# Appendix: Site-energy width from a thermally broadened isotherm

## Model and conventions

Pyridine on ZrO₂ is represented by a model surface of independent Langmuir sites in equilibrium with an ideal gas at pressure $p$ and temperature $T$. Each site holds at most one intact molecule. The binding energy $E$, counted positive for a bound molecule, has a normalised distribution $f(E)$ with mean $\bar E$ and finite variance $\sigma^2$. All sites share one pressure prefactor $p_0$. With $k$ the Boltzmann constant, a site is occupied with probability

$$\theta_{\rm L}=\frac{1}{1+(p_0/p)\,e^{-E/kT}}=\frac{1}{1+e^{(\varepsilon-E)/kT}},\qquad \varepsilon=kT\ln\frac{p_0}{p}. \tag{1}$$

The energy $\varepsilon$ is that of the sites which are half filled at pressure $p$. The coverage, as a fraction of saturation, is $\theta=\int f(E)\,\theta_{\rm L}\,dE$. The problem is to infer $\bar E$ and $\sigma$, with their errors, from one isotherm.

## Data

The readings below were made for this exercise, and what is inferred from them describes the model surface, not real zirconia. They refer to $T$ = 500 K and to the pressures $p_j=10^j p_{\rm r}$, with $p_{\rm r}$ = 0.1 Pa. Each coverage has an independent standard error $s$ = 0.002. The prefactor is assumed to be $p_0$ = 10¹² Pa.

| $j$ | $p_j$ (Pa) | $\theta_j$ |
|---:|---:|---:|
| −4 | 1 × 10⁻⁵ | 0.002 |
| −3 | 1 × 10⁻⁴ | 0.008 |
| −2 | 0.001 | 0.061 |
| −1 | 0.01 | 0.234 |
| 0 | 0.1 | 0.562 |
| 1 | 1 | 0.844 |
| 2 | 10 | 0.969 |
| 3 | 100 | 0.994 |
| 4 | 1000 | 0.999 |

## What the slope of the isotherm measures

The condensation approximation replaces Eq. (1) by a step: sites with $E>\varepsilon$ are full and the others empty. The coverage is then $\int_\varepsilon^\infty f\,dE$, so the approximation reads the site distribution as

$$g(\varepsilon)=-\frac{d\theta}{d\varepsilon}=\frac{1}{kT}\frac{d\theta}{d\ln p}.$$

Differentiating the Langmuir coverage under the integral sign gives instead

$$g(\varepsilon)=\int f(E)\,K(\varepsilon-E)\,dE,\qquad K(u)=\frac{1}{4kT\cosh^2(u/2kT)}. \tag{2}$$

The apparent distribution $g$ is thus the true one convolved with the logistic kernel $K$, which is even in $u$.

To find the moments of $K$, put $\xi=1/(1+e^{-u/kT})$, so that $d\xi=K\,du$ and $e^{u/kT}=\xi/(1-\xi)$. Euler's beta integral and the reflection formula give, for $|t|<1$,

$$\int_{-\infty}^{\infty} e^{tu/kT}K(u)\,du=\int_0^1\xi^{t}(1-\xi)^{-t}\,d\xi=\frac{\pi t}{\sin\pi t}=1+\frac{\pi^2t^2}{6}+\dots$$

Comparison of powers of $t$ shows that $K$ has unit area, zero mean and variance $\pi^2(kT)^2/3$.

In the moments of Eq. (2), write $\varepsilon-\bar E=(E-\bar E)+u$. The integrals over $E$ and $u$ factorise and the terms linear in $u$ vanish. Hence $g$ has the mean $\bar E$ and the variance

$$\sigma_{\rm app}^2=\sigma^2+\frac{\pi^2}{3}(kT)^2, \tag{3}$$

whatever the shape of $f$. At the temperature of the data, $kT$ = 43.1 meV, and a surface of identical sites would show an apparent standard deviation of 78.2 meV.

## Moments from discrete readings

Let $x=\ln(p/p_{\rm r})$, so that $\varepsilon=kT[\ln(p_0/p_{\rm r})-x]$. The density $d\theta/dx$ then has the variance $\sigma_{\rm app}^2/(kT)^2$. The readings lie at $x_j=jh$ with $h=\ln 10$.

The increment $w_j=\theta_{j+1}-\theta_j$ is the integral of $d\theta/dx$ over an interval of width $h$ centred on $m_j=(j+\tfrac12)h$. Therefore $w_j/h$ samples $d\theta/dx$ convolved with a normalised box of width $h$. By the argument that led to Eq. (3), this second convolution preserves the mean and adds the variance of the box, $h^2/12$.

Two further premises turn the readings into moments:

1. Outside the measured window, $\theta_j=0$ for $j\le-5$ and $\theta_j=1$ for $j\ge5$.
2. Sums over the midpoints $m_j$ stand for integrals over the box-smoothed density.

The first two moments are then $M_1=\sum m_jw_j$ and $M_2=\sum m_j^2w_j$, with $j$ running from −5 to 4. Summation by parts, with $m_{j-1}-m_j=-h$ and $m_{j-1}^2-m_j^2=-2hx_j$, gives

$$M_1=b-h\sum_{j=-4}^{4}\theta_j,\qquad M_2=b^2-2h\sum_{j=-4}^{4}x_j\theta_j,\qquad b=\frac{9h}{2}. \tag{4}$$

With $V=M_2-M_1^2$, the apparent variance is $\sigma_{\rm app}^2=(kT)^2(V-h^2/12)$, and the parameters of the model are

$$\bar E=kT\left[\ln\frac{p_0}{p_{\rm r}}-M_1\right],\qquad \sigma=kT\sqrt{V-\frac{h^2}{12}-\frac{\pi^2}{3}}. \tag{5}$$

The table yields $M_1$ = -0.398 and $V$ = 7.826. Of this variance, 0.442 comes from the pressure spacing and 3.290 from thermal broadening, which leaves 4.094 for the sites.

## Propagation of errors

**Scatter of the readings.** Equation (4) gives

$$\frac{\partial M_1}{\partial\theta_j}=-h,\qquad \frac{\partial V}{\partial\theta_j}=-2h\,(x_j-M_1). \tag{6}$$

Independent errors add in quadrature. For the nine readings, $\sum j=0$ and $\sum j^2=60$, so to first order in $s$ the standard errors are

$$\delta\bar E=3hs\,kT,\qquad \delta V=2hs\sqrt{60h^2+9M_1^2},\qquad \delta\sigma=\frac{(kT)^2\,\delta V}{2\sigma}. \tag{7}$$

The last formula also holds with $\sigma_{\rm app}$ in place of $\sigma$. Here $\delta V$ = 0.165, and the inferred values are as follows.

| Quantity | Value (meV) | Standard error (meV) |
|---|---:|---:|
| Mean binding energy $\bar E$ | 1306.9 | 0.6 |
| Apparent width $\sigma_{\rm app}$ | 117.1 | 1.3 |
| Site-energy width $\sigma$ | 87.2 | 1.8 |

The condensation approximation overstates the width by 34 %. Removing the thermal term lowers the variance but leaves its absolute error unchanged, so the relative error of the width grows by the factor $\sigma_{\rm app}^2/\sigma^2$ = 1.80. The inferred $\sigma^2$ would equal its own standard error at $\sigma=kT\sqrt{\delta V}$ = 17.5 meV.

By Eq. (6), each reading affects $V$ in proportion to its distance from the mean. The two outermost readings consequently supply 53 % of $(\delta V)^2$.

**Saturation capacity.** An error in the capacity multiplies all nine coverages by a common factor $1+\eta$. Inserting the changes $\eta\theta_j$ into Eq. (6) and eliminating the sums with Eq. (4) gives, to first order,

$$\Delta V=-2h\eta\sum_{j=-4}^{4}(x_j-M_1)\,\theta_j=\eta\left[V-(b-M_1)^2\right]. \tag{8}$$

An assumed $\eta$ = 0.001 shifts $\sigma$ by $(kT)^2\Delta V/2\sigma$ = -1.1 meV.

**Prefactor and temperature.** In Eq. (5), $p_0$ enters the mean and not the width. A tenfold larger prefactor raises $\bar E$ by $kT\ln10$ = 99.2 meV, so a single isotherm does not determine $\bar E$ and $p_0$ separately. At fixed readings and fixed $p_0$, both $\bar E$ and $\sigma$ are proportional to $T$ and take over its relative error.

## Reconstruction of the isotherm

As a check, assume a Gaussian $f$ with the inferred $\bar E$ and $\sigma$, and integrate Eq. (1) over it. The nine calculated coverages differ from the readings by a root-mean-square residual of 0.0017, or 0.86 times $s$. A Gaussian of width $\sigma_{\rm app}$ counts the thermal broadening twice and leaves a residual of 0.028, or 14 times $s$.

The plot below compares the readings with the isotherms of these two Gaussians and of identical sites, all at $T$ = 500 K and $\bar E$ = 1306.9 meV. The curve for $\sigma$ = 87.2 meV follows the readings, whereas that for $\sigma_{\rm app}$ = 117.1 meV is too flat. Identical sites give too steep a rise, but thermal broadening alone still spreads it over several decades of pressure.

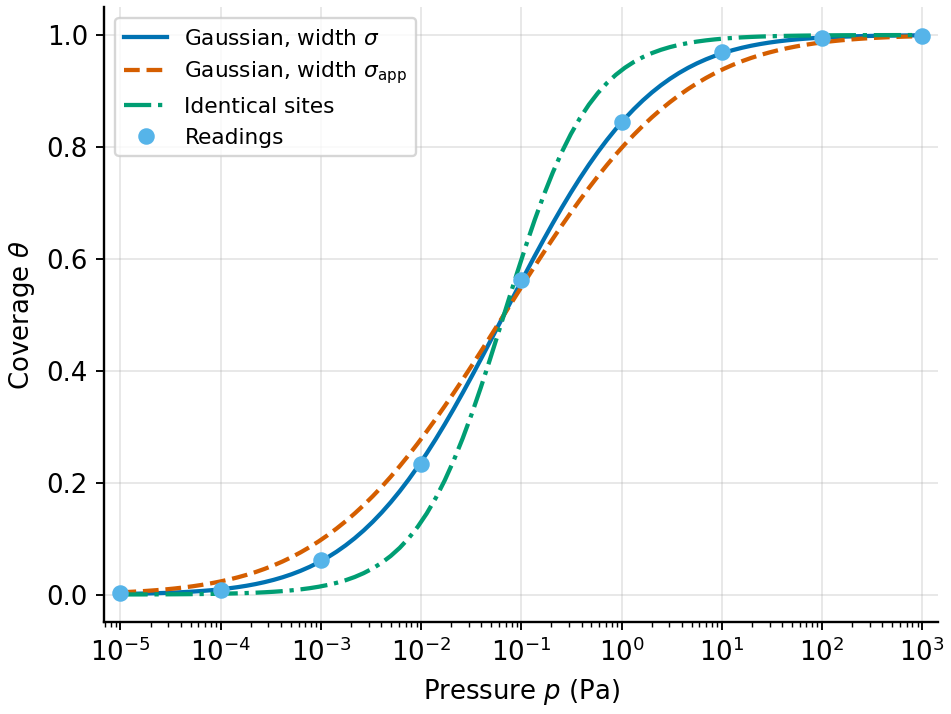

Applying Eqs. (4) and (5) to the unrounded coverages of the first Gaussian measures the combined effect of premises 1 and 2 for that distribution. The recovered width differs from the inserted one by −0.11 meV, less than a tenth of $\delta\sigma$ in magnitude.

Premise 1 does not follow from the readings. Suppose that a fraction $\phi$ of the sites, drawn in proportion to $f$, is moved to a single energy at a distance $D$ from $\bar E$. No coverage changes by more than $\phi$, yet the variance becomes $(1-\phi)\sigma^2+\phi(1-\phi)D^2$, which grows without bound with $D$. The result $\sigma$ = 87.2 ± 1.8 meV therefore holds for independent Langmuir sites with a common prefactor, a known capacity and no further population that fills outside the measured window.